# Intraband harmonics from Bloch acceleration in a cosine band

In a crystal the velocity of an electron is a periodic function of its wave vector. A sinusoidal field that sweeps the wave vector across the Brillouin zone therefore drives a non-sinusoidal current. Its harmonics are derived here twice, first by following electrons through $k$ space and then from the bond currents of a chain of sites, and are evaluated for a model of the ZnO conduction band.

## Model and conventions

The crystal is a set of identical, uncoupled, infinite chains of period $a$, parallel to the field. The electrons have charge $-e$ with $e>0$ and volume density $n$. They neither scatter nor interact, and they stay in one band,

$$\varepsilon(k)=-2\gamma\cos ka, \tag{1}$$

where $\gamma>0$ is the nearest-neighbour hopping energy. The band width is $4\gamma$. The curvature at the bottom gives the effective mass $m^*$, and the steepest slope gives the largest speed $v_0$:

$$m^*=\frac{\hbar^2}{2\gamma a^2},\qquad v_0=\frac{2\gamma a}{\hbar}.$$

The field inside the crystal is prescribed and uniform in space. With its vector potential $A$ it reads

$$F(t)=F_0\cos\omega t=-\frac{dA}{dt},\qquad A(t)=-\frac{F_0}{\omega}\sin\omega t .$$

We write $\theta=\omega t$ and define the peak Bloch frequency and the drive strength,

$$\omega_B=\frac{eF_0a}{\hbar},\qquad \beta=\frac{\omega_B}{\omega}. \tag{2}$$

Thus $\beta$ is the peak potential-energy drop across one cell, counted in photon energies.

At $t=0$, where $A=0$, the state is uniform along the chain and has the occupation $f(k_0)$ per spin. Angle brackets denote the average over the zone with weight $f$, normalised so that $\langle 1\rangle=1$. Two such averages are needed:

$$C=\langle\cos k_0a\rangle,\qquad S=\langle\sin k_0a\rangle .$$

A symmetric occupation, $f(-k_0)=f(k_0)$, has $S=0$. For this case both routes will give the current density

$$\boxed{\,j(t)=2env_0\,C\sum_{m=0}^{\infty}J_{2m+1}(\beta)\,\sin[(2m+1)\omega t]\,} \tag{3}$$

where $J_N$ is the Bessel function of the first kind.

## Derivation 1: trajectories in k space

### The wave vector follows the vector potential

Let the field enter through $A$. The Hamiltonian $(p+eA)^2/2m_e+U(x)$, with free-electron mass $m_e$ and crystal potential $U$, keeps the period of the lattice. A state $e^{ik_0x}u(x,t)$ with periodic $u$ therefore keeps its label $k_0$. The function $u$ evolves under $(p+\hbar k_0+eA)^2/2m_e+U$, which is the field-free Bloch Hamiltonian at the wave vector

$$k(t)=k_0+\frac{eA(t)}{\hbar},\qquad k(t)\,a=k_0a-\beta\sin\theta . \tag{4}$$

Differentiation gives the acceleration theorem, $\hbar\,dk/dt=-eF$. By the single-band premise, the electron occupies the state of band (1) at $k(t)$.

### The velocity is a phase-modulated sine

The group velocity is

$$v=\frac{1}{\hbar}\frac{d\varepsilon}{dk}=v_0\sin(k_0a-\beta\sin\theta).$$

Without scattering, each trajectory keeps its initial weight $f(k_0)$. We expand the sine of the difference and form $j=-en\langle v\rangle$:

$$j=env_0\left[C\sin(\beta\sin\theta)-S\cos(\beta\sin\theta)\right]. \tag{5}$$

The occupation has now separated from the time dependence.

### Fourier analysis

Bessel's integral,

$$J_N(\beta)=\frac{1}{2\pi}\int_{-\pi}^{\pi}e^{i(\beta\sin\theta-N\theta)}\,d\theta, \tag{6}$$

states that $J_N(\beta)$ is the $N$th Fourier coefficient of $e^{i\beta\sin\theta}$. The substitution $\theta\to-\theta$ shows that it is real, and $\theta\to\pi-\theta$ gives $J_{-N}=(-1)^NJ_N$. Pairing $N$ with $-N$ and separating imaginary and real parts yields

$$\sin(\beta\sin\theta)=2\sum_{m=0}^{\infty}J_{2m+1}(\beta)\sin(2m+1)\theta,$$

$$\cos(\beta\sin\theta)=J_0(\beta)+2\sum_{m=1}^{\infty}J_{2m}(\beta)\cos 2m\theta .$$

In (5), the odd harmonics carry the factor $C$, while the direct current and the even harmonics carry $S$. Setting $S=0$ gives (3).

### The cutoff

The phase in (6) is stationary where $\beta\cos\theta=N$, that is, where $N\hbar\omega=eF(t)\,a$. Order $N$ is thus in step with the electron when the instantaneous Bloch frequency equals $N\omega$. Such instants exist for $N\le\beta$ and are absent for $N>\beta$.

For $N>\beta$, shift the path of integration by $\theta\to\theta-is$ with $s>0$. The integrand is analytic and periodic, so the integral is unchanged. The modulus of the integrand becomes $\exp(\beta\cos\theta\sinh s-Ns)$, which is at most $\exp(\beta\sinh s-Ns)$. This bound is smallest at $\cosh s=N/\beta$, so

$$|J_N(\beta)|\le\exp\left[\sqrt{N^2-\beta^2}-N\,\operatorname{arccosh}\frac{N}{\beta}\right]. \tag{7}$$

The exponent is zero at $N=\beta$ and has the slope $-\operatorname{arccosh}(N/\beta)$ with respect to $N$. Beyond $\beta$ the bound therefore falls faster than exponentially. We call the onset of this fall the cutoff order:

$$N_c\approx\beta=\frac{eF_0a}{\hbar\omega}. \tag{8}$$

It is linear in the field amplitude and independent of the band width and the filling.

### Filling the band

At zero temperature, a band filled to the fraction $\nu$ is occupied for $|k_0a|<\pi\nu$. Averaging the cosine over this interval gives

$$C=\frac{\sin\pi\nu}{\pi\nu}.$$

Since $n$ is proportional to $\nu$, every harmonic is proportional to $\sin\pi\nu$. The current is largest at half filling and vanishes for a full band, at any field strength.

## Derivation 2: bond currents on a chain

This route uses neither trajectories nor Bessel's integral. It finds the harmonics from a recurrence relation.

### Equation of motion

Place one orthonormal orbital $|l\rangle$ at each position $x=la$, and let the field enter as a potential energy:

$$H=-\gamma\sum_l\big(|l+1\rangle\langle l|+|l\rangle\langle l+1|\big)+eF(t)\,a\sum_l l\,|l\rangle\langle l| .$$

At zero field this Hamiltonian has the band (1). The one-electron density matrix per spin, $\rho$, obeys $i\hbar\dot\rho=[H,\rho]$, or in components

$$i\hbar\dot\rho_{l,l'}=-\gamma\left(\rho_{l+1,l'}+\rho_{l-1,l'}-\rho_{l,l'+1}-\rho_{l,l'-1}\right)+eFa\,(l-l')\,\rho_{l,l'} . \tag{9}$$

### The current from charge conservation

For $l'=l$ the field term drops out. Because $\rho$ is Hermitian, what remains is

$$\dot\rho_{l,l}=\frac{2\gamma}{\hbar}\left(\operatorname{Im}\rho_{l,l+1}-\operatorname{Im}\rho_{l-1,l}\right).$$

This is a continuity equation in which the particle flow from site $l$ to site $l+1$ is $-(2\gamma/\hbar)\operatorname{Im}\rho_{l,l+1}$. The mean velocity is this flow times $a$, divided by the site occupation. With the bond coherence $z=\rho_{l,l+1}/\rho_{l,l}$, the current density is

$$j=env_0\operatorname{Im}z . \tag{10}$$

### A closed equation for the bond

In a uniform state, $\rho_{l,l'}$ is a function of $l-l'$. Then $\rho_{l+1,l'}=\rho_{l,l'-1}$ and $\rho_{l-1,l'}=\rho_{l,l'+1}$, so the hopping terms in (9) cancel. The field term is also a function of $l-l'$, so the state stays uniform and the site occupation stays constant. Setting $l'=l+1$ gives

$$\frac{dz}{d\theta}=i\beta\cos\theta\;z . \tag{11}$$

The initial density matrix is

$$\rho_{l,l'}(0)=\frac{a}{2\pi}\int_{-\pi/a}^{\pi/a}f(k_0)\,e^{ik_0a(l-l')}\,dk_0,$$

so $z(0)=C-iS$. In a full band every orbital is occupied and $\rho$ is the identity matrix. Then $z(0)=0$, equation (11) keeps $z$ at zero, and no current flows.

### Harmonic balance

By (11), the modulus of $z$ is constant and its phase advances at a rate whose cycle average is zero. Hence $z$ is smooth and periodic, and we can write

$$z=z(0)\sum_{N=-\infty}^{\infty}c_Ne^{iN\theta},\qquad \sum_Nc_N=1 .$$

The factor $\cos\theta$ couples each harmonic to its two neighbours. Equating the coefficients of $e^{iN\theta}$ in (11) gives

$$c_{N-1}+c_{N+1}=\frac{2N}{\beta}\,c_N . \tag{12}$$

This is the recurrence of the Bessel functions, with the two independent solutions $J_N(\beta)$ and $Y_N(\beta)$. The second grows without bound as $N\to\infty$, whereas the Fourier coefficients of a smooth function decay. Therefore $c_N$ is a multiple of $J_N(\beta)$. The identity $\sum_NJ_N(\beta)=1$ fixes the multiple at one.

Since $J_{-N}=(-1)^NJ_N$, the even terms of the series pair into real cosines and the odd terms into $2iJ_N\sin N\theta$. For $S=0$, the initial value $z(0)=C$ is real, and

$$\operatorname{Im}z=2C\sum_{m=0}^{\infty}J_{2m+1}(\beta)\sin(2m+1)\theta .$$

Inserting this in (10) gives (3) again.

### The cutoff from the recurrence

Parseval's theorem, applied to $z$ and to its derivative (11), gives

$$\sum_Nc_N^2=1,\qquad \sum_NN^2c_N^2=\frac{\beta^2}{2}.$$

The root-mean-square order of $z$ is $\beta/\sqrt2$, so its spectrum extends at least that far.

To find the upper edge, write (12) for the ratio $r_N=c_N/c_{N-1}$:

$$r_N=\frac{1}{2N/\beta-r_{N+1}} .$$

For $0<N<\beta$ the fixed points of this map are complex, with modulus one. For $N\ge\beta$ they are real, and the smaller one is

$$q_N=\frac{N}{\beta}-\sqrt{\frac{N^2}{\beta^2}-1}\le1,$$

which decreases as $N$ grows. By Pincherle's theorem, the ratios of the decaying solution are the limit of iterating the map downward from $r=0$ at a remote order. If $0\le r_{N+1}\le q_N$, the map gives $0<r_N\le q_N$. Induction downward then yields

$$0<\frac{c_N}{c_{N-1}}\le q_N\qquad(N\ge\beta). \tag{13}$$

Above $\beta$, each coefficient is smaller than the one before, and the bound on their ratio tightens with each order. This is the cutoff (8).

## A model of the ZnO conduction band

We take two compiled values for wurtzite ZnO: the lattice constant $a$ = 3.25 Å (room temperature, listed in arXiv:1206.3780) and the electron mass $m^*$ = 0.24 $m_e$ (low temperature, Karazhanov 2005). We assume chains of this period with the cosine band (1), so the results below belong to the model. The mass fixes $\gamma$ = 1.50 eV, a band width of 6.01 eV and $v_0$ = 1.48 × 10⁶ m/s.

At a vacuum wavelength of 3.25 µm the photon energy is 0.381 eV. By (8), the cutoff rises by one order for each 1.17 V/nm of internal field. By (4), an electron starting at $k_0=0$ reaches the zone boundary when $\beta=\pi$, at 3.69 V/nm.

We also assume a density of 10¹⁷ cm⁻³ and a Boltzmann occupation at $T$ = 300 K. With the weight $\exp[(2\gamma/k_BT)\cos k_0a]$, the zone integrals are modified Bessel functions:

$$C=\frac{I_1(2\gamma/k_BT)}{I_0(2\gamma/k_BT)} .$$

This gives $C$ = 0.996 and a prefactor $2env_0C$ = 4.74 × 10⁶ A/cm². Multiplying it by a Bessel function from the table gives the signed current amplitude of that harmonic.

| Quantity | $F_0$ = 3 V/nm | $F_0$ = 6 V/nm | $F_0$ = 9 V/nm |
|---|---|---|---|
| Cutoff order $\beta$ | 2.56 | 5.11 | 7.67 |
| Cutoff energy $\hbar\omega_B$ (eV) | 0.975 | 1.95 | 2.92 |
| $J_1$ | 0.483 | −0.338 | 0.174 |
| $J_3$ | 0.227 | 0.344 | −0.276 |
| $J_5$ | 0.0215 | 0.275 | 0.254 |
| $J_7$ | 8.98 × 10⁻⁴ | 0.0599 | 0.297 |
| $J_9$ | 2.12 × 10⁻⁵ | 0.00653 | 0.101 |
| $J_{11}$ | 3.24 × 10⁻⁷ | 4.36 × 10⁻⁴ | 0.0181 |

In each column the amplitudes fall steadily once $N$ exceeds $\beta$, as (13) requires. At the highest field, orders 1 to 7 form a plateau, with magnitudes within a factor of two of one another.

The plateau widens as the field grows, and each spectrum drops ever more steeply beyond its cutoff $N=\beta$, marked by a vertical line in the figure. The points are the amplitudes $|J_N(\beta)|$ of the odd harmonics for $F_0$ = 3, 6 and 9 V/nm at the fixed wavelength of 3.25 µm. The curves are the bound (7), continued as $|J_N|\le1$ below the cutoff; they lie above the points and follow their fall.

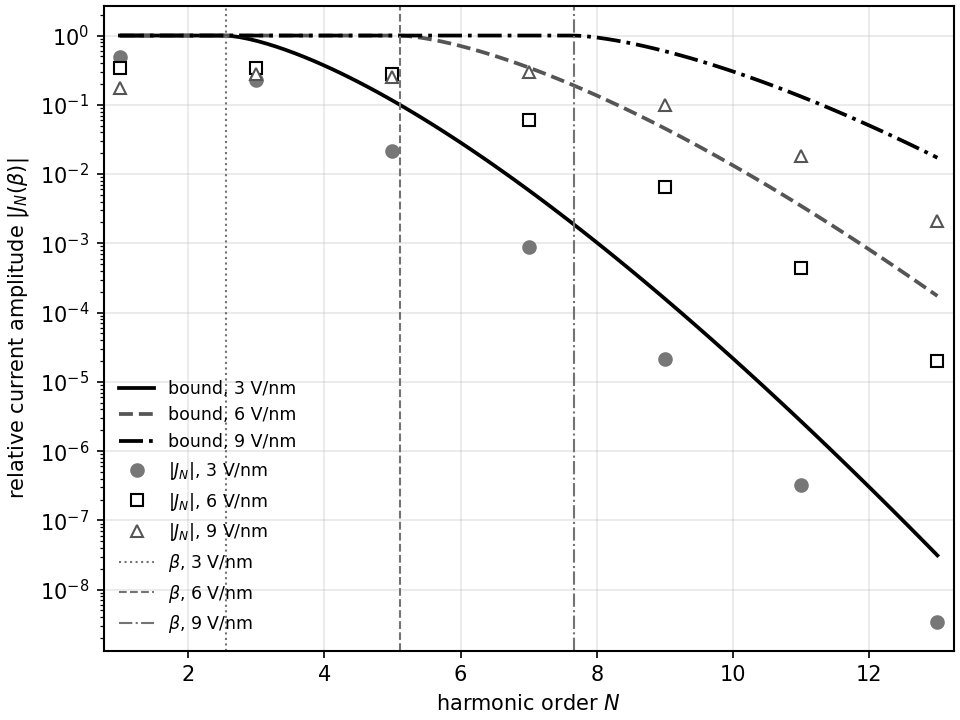

As $\beta\to0$, the leading term $J_N\approx(\beta/2)^N/N!$ makes harmonic $N$ proportional to $F_0^N$. The fundamental then obeys $dj/dt=Cne^2F/m^*$, the collisionless Drude law. Under this power law, doubling the field would multiply the third harmonic by 8. Between the first two columns the factor is 1.52, so the response at these fields is non-perturbative.

## What each route assumes

**Both routes** assume independent electrons, no scattering, a single band, a uniform initial state and a prescribed, spatially uniform field. Neither expands in the field strength. The absence of even harmonics requires the further premise $S=0$.

**The k-space route** assumes that each electron follows one band as $k(t)$ moves, with no transitions to other bands, and travels at the group velocity. It needs no localised orbitals. The cosine shape enters when the velocity is evaluated. An extra band term $-2\gamma_p\cos pka$, with integer $p$, would add a series of the form (3) with $\gamma\to p\gamma_p$, $C\to\langle\cos pk_0a\rangle$ and $\beta\to p\beta$. That series has its cutoff at $p\beta$, so (8) rests on the nearest-neighbour premise.

**The chain route** assumes one orthonormal orbital per cell, a position operator that is diagonal in these orbitals, and a nearest-neighbour hopping energy that the field does not change. Here the choice of basis excludes other bands, and the acceleration theorem is not needed. Uniformity closes the equation for the bond coherence, and the decay of the Fourier coefficients selects $J_N$.

**A gauge transformation connects the two.** Write the site amplitudes of the chain as $\psi_l=e^{ieA(t)la/\hbar}\phi_l$. The time derivative of the phase factor cancels the potential energy $eFal$, and the hopping terms acquire the factors $e^{\pm ieAa/\hbar}$. A plane wave $\phi_l\propto e^{ik_0la}$ then has the instantaneous energy $-2\gamma\cos[(k_0+eA/\hbar)a]$, which is the band (1) evaluated along the trajectory (4).